# Match three exchange curves to their shapes

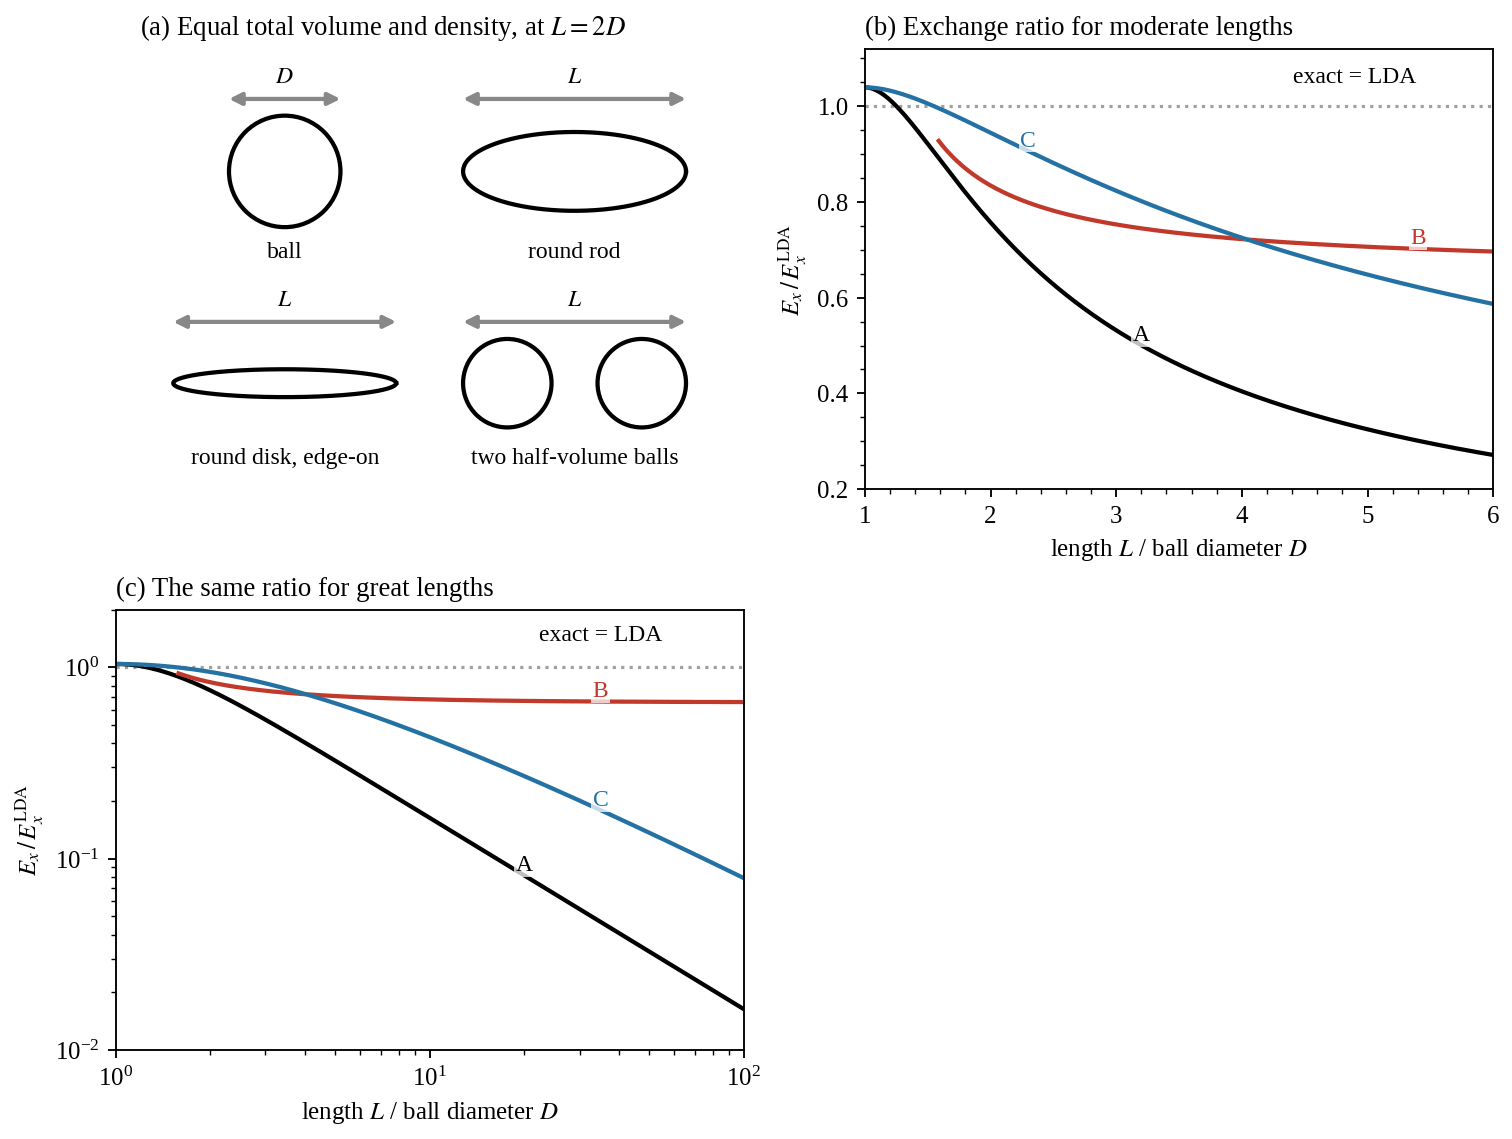

Two electrons of opposite spin share one orbital. Their density is uniform inside one of the shapes in panel (a) and zero outside, a sharp-edged model rather than any real atom or molecule. Panels (b) and (c) show the exact exchange energy $E_x$ divided by its local density approximation $E_x^{\rm LDA}$, from closed formulas, as each shape is lengthened at fixed total volume. $L$ is the overall length and $D$ the diameter of the single ball.

**Task.** Curves A, B and C belong to the rod, the disk and the pair of balls, in some order. Which is which?

## Answer

A is the disk, B the two balls, C the rod.

## Reasoning

**What the ratio measures.** The LDA energy depends only on $\int n^{4/3}\,d^3r$, where $n$ is the density. Equal volume and equal density therefore give every shape the same $E_x^{\rm LDA}$. For this pair the exact value is $E_x=-U/2$, with $U$ the electrostatic self-repulsion of the whole density. So each curve simply tracks $U$, and the question becomes how fast the self-repulsion fades as the charge is spread out.

**B: a late start and a floor.** The red curve is the only one that doesn't begin at $L=D$. Two half-volume balls each have diameter $2^{-1/3}D\approx0.79D$, so they already span $1.59D$ when they touch, which is where red begins in panel (b).

Its flat tail in panel (c) confirms the choice. Pulling the balls apart removes only the repulsion between them. Each keeps its own: half the charge gives a factor $1/4$, and the smaller radius a factor $2^{1/3}$. Together the two retain $2\cdot\tfrac14\cdot2^{1/3}=0.63$ of the single ball's $U$. The single ball is the common starting point of A and C, at about 1.04, so the floor should lie at $1.04\times0.63\approx0.66$, as drawn.

Height alone would have been a poor guide: red lies below blue at first and above it beyond $L\approx4D$.

**A and C: compare the slopes.** Follow both from $L/D=10$ to $100$ in panel (c). Black falls by a factor of ten, blue only from about 0.43 to 0.08.

In a wide, thin disk, the charge within distance $r$ of a typical point grows as $r^2$. Most of the repulsion then comes from distances comparable to $L$, and $U\propto1/L$. That is black's slope of $-1$.

In a thin rod, the charge within $r$ grows only as $r$. Every factor of two in distance, from the rod's width up to its length, contributes about equally, which adds a logarithm. For a long ellipsoidal rod,

$$U\propto\frac{\ln\!\left[2(L/D)^{3/2}\right]}{L}.$$

The logarithm rises from 4.15 to 7.60 over this decade, so $U$ should fall by $10\times4.15/7.60\approx5.5$. Blue does so. It has no different final power law: its local slope creeps towards $-1$, while its ratio to black keeps growing.

**A check at the other end.** The two can also be told apart near the ball, where no long-distance argument applies. Lengthen the ball by a small fraction $\varepsilon$ at fixed volume. The relative changes of the three axes are

- rod: $(\varepsilon,\,-\varepsilon/2,\,-\varepsilon/2)$
- disk: $(-2\varepsilon,\,\varepsilon,\,\varepsilon)$

The disk's distortion is the rod's multiplied by $-2$. Among uniform densities of given volume and charge, the ball has the greatest self-repulsion, so the loss starts at second order in the distortion. The sign drops out, and the disk loses four times as much at equal $\varepsilon$. Equivalently, it needs half the lengthening for the same loss.

Test this where the curves cross the dotted line in panel (b). Black crosses near $L/D=1.25$, blue near $1.55$: lengthenings of 0.25 and 0.55, a ratio of about 2.2. The small-distortion rule gives 2, and these distortions are no longer very small.

**What the LDA misses.** At the right edge of panel (c), the LDA overestimates the disk's exchange about sixtyfold, although the density inside is perfectly uniform. A local functional sees how much volume holds each density, but not how that volume is arranged.